# A depletion edge crosses a buried acceptor sheet

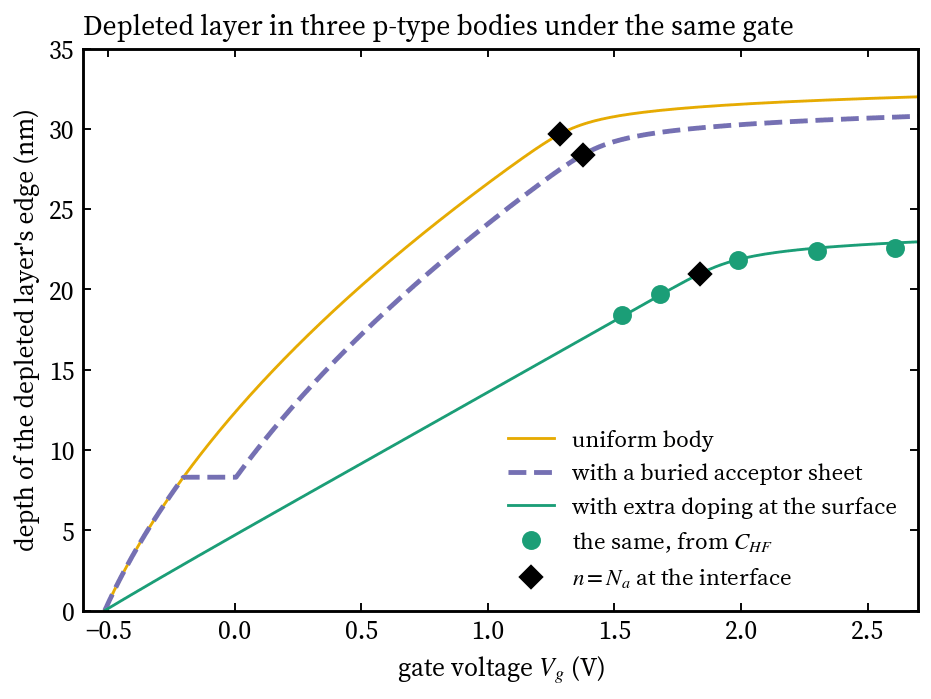

**Problem.** The curves are calculated for a silicon-like body at 350 K, with a sharp depletion edge and an infinitely thin acceptor sheet. Follow the edge along the dashed curve.

(a) How many acceptors per area does the sheet hold?

(b) How far does the sheet shift the gate voltage at which the interface electron density $n$ reaches the body doping $N_a$ (diamonds)?

**Data.** $N_a = 1.4\times10^{18}\ \mathrm{cm^{-3}}$; body permittivity $\varepsilon_s = 1.054\times10^{-12}\ \mathrm{F/cm}$; elementary charge $q = 1.602\times10^{-19}\ \mathrm{C}$. A given gate charge drops as much voltage across the gate insulator as it would across 13.4 nm of charge-free body.

**Solution (a).** The edge stops where the dashed curve runs flat. The height of that stretch is the sheet's depth $x_i$. While the edge waits there, added gate charge is balanced by newly exposed sheet acceptors. Their field spans the insulator and the body down to $x_i$, so a sheet of density $D$ costs

$$\Delta V = \frac{qD}{\varepsilon_s}\,(13.4\ \mathrm{nm} + x_i).$$

The flat stretch is about 0.20 V long. Insert its height, with lengths in cm, to get $D \approx 6\times10^{11}\ \mathrm{cm^{-2}}$.

**Solution (b).** Beyond the sheet, and until electrons gather at the interface, the edge reaches each depth about 0.20 V later than in the uniform body. The diamonds, however, mark equal band bending, not equal depth. The sheet supplies part of that bending, so the edge needs to go less deep: the dashed curve's diamond lies about 1.3 nm below the yellow curve's.

The shorter layer exposes fewer body acceptors:

$$N_a\,\Delta w = 1.4\times10^{18}\times1.3\times10^{-7} \approx 1.8\times10^{11}\ \mathrm{cm^{-2}}.$$

The net extra charge is $4.2\times10^{11}\ \mathrm{cm^{-2}}$. With the bending equal, only the insulator drop changes:

$$\Delta V_g = \frac{q\,(4.2\times10^{11})(13.4\times10^{-7})}{\varepsilon_s} \approx 0.09\ \mathrm{V}.$$

Check this against the horizontal gap between the upper two diamonds. The sheet delays the edge by more than twice as much as it delays the electrons.

Cost: the run behind this took 0.49 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
